# Electron temperature of an attachment-controlled source

## Premises and conventions

A remote plasma source holds a mixture of Ar and SF₆. Let $N$ be the total number density of neutral particles, $y$ the mole fraction of SF₆ and $1-y$ that of Ar, with $0<y<1$. The electron temperature $T_e$ is stated as an energy, that is, as the Boltzmann constant times the temperature in kelvin. The derivation uses the following premises.

1. The source is in a steady state, and $N$, $y$ and $T_e$ are uniform in its volume $V$.
2. The composition in the source is that of the feed. Dissociation therefore leaves $y$ unchanged.
3. Electrons are produced by single-step ionization of ground-state Ar. Ionization of SF₆, ionization of excited Ar and recombination of electrons with positive ions are left out.
4. Electrons are lost by attachment to SF₆. Loss to the walls and through the openings, and the return of electrons by detachment from negative ions, are first written down and then set to zero.
5. The electron energies $\varepsilon$ follow a Maxwell distribution, and the neutrals are at rest compared with the electrons.
6. The cross sections for ionization and attachment have the model forms
$$\sigma_i(\varepsilon)=\sigma_0\,\frac{\sqrt{E_i(\varepsilon-E_i)}}{\varepsilon}\quad(\varepsilon\ge E_i),\qquad \sigma_a(\varepsilon)=\frac{k_a}{v(\varepsilon)},\qquad v(\varepsilon)=\sqrt{\frac{2\varepsilon}{m_e}},\tag{1}$$
with $\sigma_i=0$ below the threshold energy $E_i$, and with constants $\sigma_0$ and $k_a$.

The derivative of $\sigma_i$ vanishes where $\varepsilon=2(\varepsilon-E_i)$, hence at $\varepsilon=2E_i$. The cross section there has its maximum, $\sigma_0/2$, which gives $\sigma_0$ its meaning.

## Rate coefficients

The normalized Maxwell distribution of energies is
$$f(\varepsilon)=\frac{2}{\sqrt{\pi}}\,T_e^{-3/2}\sqrt{\varepsilon}\;e^{-\varepsilon/T_e},\qquad \int_0^\infty f\,d\varepsilon=1.\tag{2}$$
A rate coefficient is the average of $\sigma v$ over this distribution. For ionization, the factor $1/\varepsilon$ in $\sigma_i$ cancels the two factors $\sqrt{\varepsilon}$ from $v$ and $f$:
$$k_i=\frac{2}{\sqrt{\pi}}\,T_e^{-3/2}\sqrt{\frac{2}{m_e}}\;\sigma_0\sqrt{E_i}\int_{E_i}^{\infty}\sqrt{\varepsilon-E_i}\;e^{-\varepsilon/T_e}\,d\varepsilon .$$
The substitution $s=\varepsilon-E_i$ takes the factor $e^{-E_i/T_e}$ out of the integral. What remains is
$$\int_0^\infty\sqrt{s}\,e^{-s/T_e}\,ds=\frac{\sqrt{\pi}}{2}\,T_e^{3/2}.$$
The powers of $T_e$ cancel, and
$$k_i=k_0\,e^{-E_i/T_e},\qquad k_0=\sigma_0\sqrt{\frac{2E_i}{m_e}}.\tag{3}$$
The prefactor $k_0$ is thus independent of $T_e$. It equals $\sigma_0$ times the speed of an electron at the threshold energy.

For attachment, $\sigma_a v=k_a$ at every energy. By the normalization in (2), the average is $k_a$, whatever the value of $T_e$.

## Electron balance

Let $n_e$ be the local electron density and $\boldsymbol\Gamma_e$ the electron flux. With $n_-$ the density of negative ions and $\nu_d$ the detachment frequency of one negative ion, taken as uniform, the continuity equation reads
$$\frac{\partial n_e}{\partial t}+\nabla\cdot\boldsymbol\Gamma_e=k_i(1-y)N\,n_e-k_a\,yN\,n_e+\nu_d\,n_- .$$
Integrate it over the volume. The divergence theorem turns the flux term into the number of electrons that leave through the bounding surface per unit time. Write this number as $\nu_w\mathcal N_e$, where $\mathcal N_e=\int n_e\,dV$ is the number of electrons in the source, and let $\mathcal N_-=\int n_-\,dV$. Since $k_i$, $k_a$, $N$ and $y$ are uniform, they come out of the integrals, even if $n_e$ varies in space:
$$\frac{d\mathcal N_e}{dt}=\left[k_i(1-y)N-k_a\,yN-\nu_w\right]\mathcal N_e+\nu_d\,\mathcal N_- .\tag{4}$$

In the steady state the left side is zero. Division by $\mathcal N_e>0$ gives
$$k_i(1-y)=k_a\,y\,(1+\delta),\qquad \delta=\frac{\nu_w-\nu_d\,\mathcal N_-/\mathcal N_e}{k_a\,yN}.\tag{5}$$
The number $\delta$ compares the net effect of surface loss and detachment with the attachment frequency $k_a yN$. Premise 4 sets $\nu_w=0$ and $\nu_d=0$, so $\delta=0$. Ionization then equals attachment:
$$k_0\,e^{-E_i/T_e}(1-y)=k_a\,y .\tag{6}$$

## Solution and condition for its existence

Division of (6) by $k_0(1-y)$ and a logarithm give $-E_i/T_e=\ln\{k_a y/[k_0(1-y)]\}$. Hence
$$\boxed{\,T_e=\frac{E_i}{L},\qquad L=\ln\frac{k_0(1-y)}{k_a\,y}\,}\tag{7}$$

A positive temperature requires $L>0$, that is,
$$k_0(1-y)>k_a\,y\quad\Longleftrightarrow\quad y<\frac{k_0}{k_0+k_a}.\tag{8}$$
The left side of (6) rises strictly from $0$ at $T_e\to0$ towards $k_0(1-y)$ at $T_e\to\infty$. Under condition (8) it therefore takes the value $k_a y$ at one temperature, and (7) is the unique solution. If (8) is violated, ionization stays below attachment at every finite $T_e$, and the model has no steady state with electrons.

## Roles of power, pressure and vessel size

Equation (7) contains neither $N$ nor $V$ nor $\mathcal N_e$. The density $N$ has cancelled because both processes are collisions of an electron with a neutral. The number of electrons has cancelled because both rates are proportional to it. At fixed $y$, the temperature is thus independent of pressure, vessel size and absorbed power.

The energy balance shows what the power determines instead. Let the electrons lose their energy in collisions with neutrals, at a rate $N\Lambda(T_e,y)$ per electron, where $\Lambda>0$ is the loss coefficient of the mixture. In the steady state the absorbed power $P$ equals this loss:
$$P=N\Lambda(T_e,y)\,\mathcal N_e\quad\Longrightarrow\quad \mathcal N_e=\frac{P}{N\Lambda(T_e,y)}.\tag{9}$$
Since (7) fixes $T_e$, a change in power at constant $N$ and $y$ changes $\mathcal N_e$ in proportion.

The ions must also have a steady state. Take uniform densities, singly charged ions, and mutual neutralization of positive and negative ions with a constant coefficient $k_r$ as their loss. Charge neutrality requires $n_+=n_-+n_e$, and the balance of negative ions is
$$k_a\,yN\,n_e=k_r\,n_-(n_-+n_e).$$
Division by $k_r n_e^2$ gives a quadratic equation for $n_-/n_e$, whose positive root is
$$\frac{n_-}{n_e}=\frac12\left(-1+\sqrt{1+4g}\right),\qquad g=\frac{k_a\,yN}{k_r\,n_e}.\tag{10}$$
The balance of positive ions, $k_i(1-y)Nn_e=k_r n_+n_-$, then follows from (6) and adds no further condition. The electron balance sets $T_e$, the energy balance sets $n_e$, and the ion balance sets $n_-$.

## Effect of a small surface loss or detachment

If $\delta$ is kept, the steps that led from (6) to (7) apply to (5), with $k_a y$ replaced by $k_a y(1+\delta)$. For $0<1+\delta<e^{L}$ they give
$$T_e=\frac{E_i}{L-\ln(1+\delta)}=\frac{E_i}{L}\left[1+\frac{\delta}{L}+O(\delta^2)\right].\tag{11}$$
Surface loss makes $\delta$ larger and raises $T_e$; detachment makes $\delta$ smaller and lowers it.

Equation (11) also shows how the independence is lost. Define an effective escape speed $u_w$ by setting the number of electrons lost per unit time equal to $u_wA\,\mathcal N_e/V$, where $A$ is the surface area. Then $\nu_w=u_wA/V$, and the surface part of $\delta$ is
$$\delta_w=\frac{u_w}{k_a\,yN}\,\frac{A}{V},$$
which brings in the vessel through $A/V$ and the pressure through $N$. The detachment part contains $n_-/n_e$. To first order in $\nu_d$ this ratio may be taken from (10), where it depends on $n_e$ and, by (9), on the power. Formula (7) is the limit in which both parts of $\delta$ vanish.

## Dependence on composition

Since $dL/dy=-1/[y(1-y)]$, differentiation of (7) gives
$$\frac{dT_e}{dy}=-\frac{E_i}{L^2}\frac{dL}{dy}=\frac{T_e^2}{E_i\,y(1-y)}>0 .\tag{12}$$
A larger fraction of the attaching gas requires a higher temperature. Equation (12) also shows why premise 2 is needed: if the power changed the fraction $y$ present in the source, $T_e$ would change with it. The independence from power is a statement at fixed composition.

## Numerical illustration: SF₆ in Ar

The feed contains 20 percent SF₆ in Ar. The collision parameters are those of a model mixture: an assumed threshold $E_i=$ 16 eV, an assumed cross-section parameter $\sigma_0=$ 2 × 10⁻²⁰ m² and an assumed attachment coefficient $k_a=$ 10⁻¹⁵ m³/s.

Equation (3) gives $k_0=$ 4.74 × 10⁻¹⁴ m³/s. Condition (8) requires a mole fraction below 97.9 percent, which the feed satisfies. The argument of the logarithm in (7) is 190, so that $L=$ 5.25 and
$$T_e=\frac{E_i}{L}.$$
The electron temperature of the model is therefore **3.05 eV**.

The electron temperature $T_e$ from (7) is plotted against the mole fraction $y$ of SF₆, with $E_i=$ 16 eV, $\sigma_0=$ 2 × 10⁻²⁰ m² and $k_a=$ 10⁻¹⁵ m³/s held fixed. It rises over the whole range shown, gently around the feed composition, which the vertical line marks, and most steeply at the SF₆-rich end.

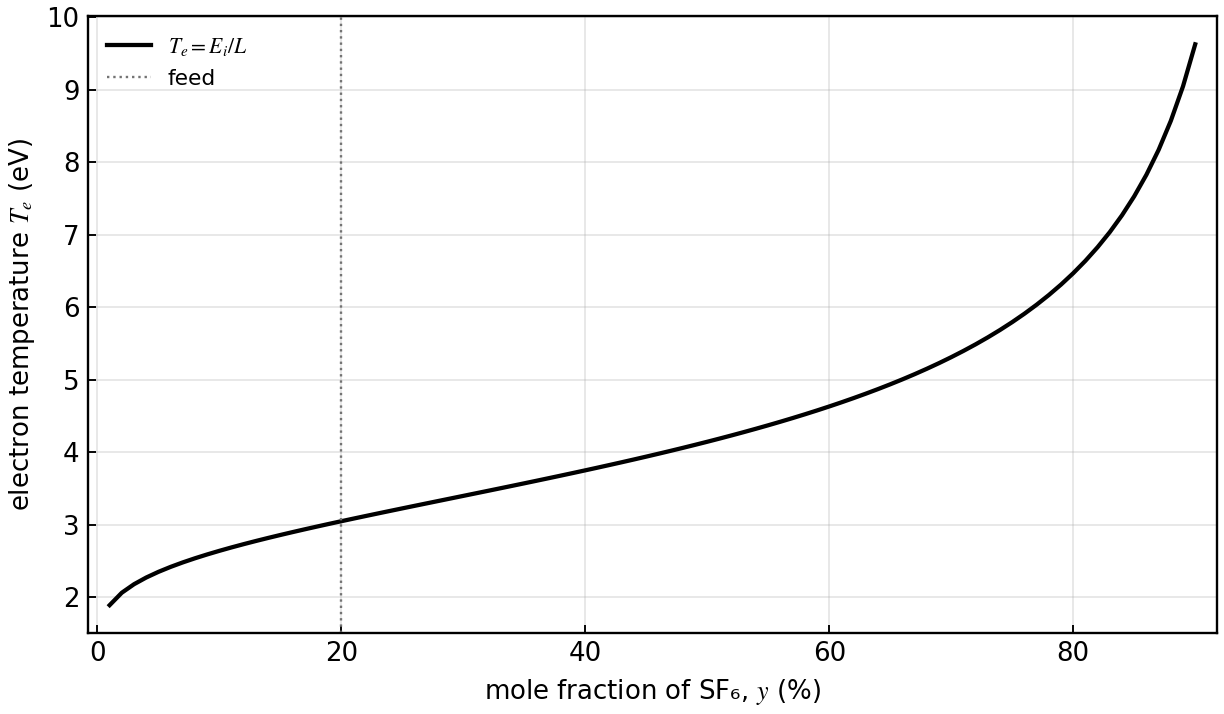

The size of a surface correction follows from (11). At a pressure of 200 Pa and a gas temperature of 500 K, the ideal gas law gives $N=$ 2.90 × 10²² m⁻³, and the attachment frequency is $k_a yN=$ 5.79 × 10⁶ s⁻¹. With an assumed surface-loss frequency $\nu_w=$ 10⁴ s⁻¹ and no detachment, $\delta=$ 0.00173. This raises $T_e$ by 0.033 percent. For these parameters, attachment controls the electron temperature of the model.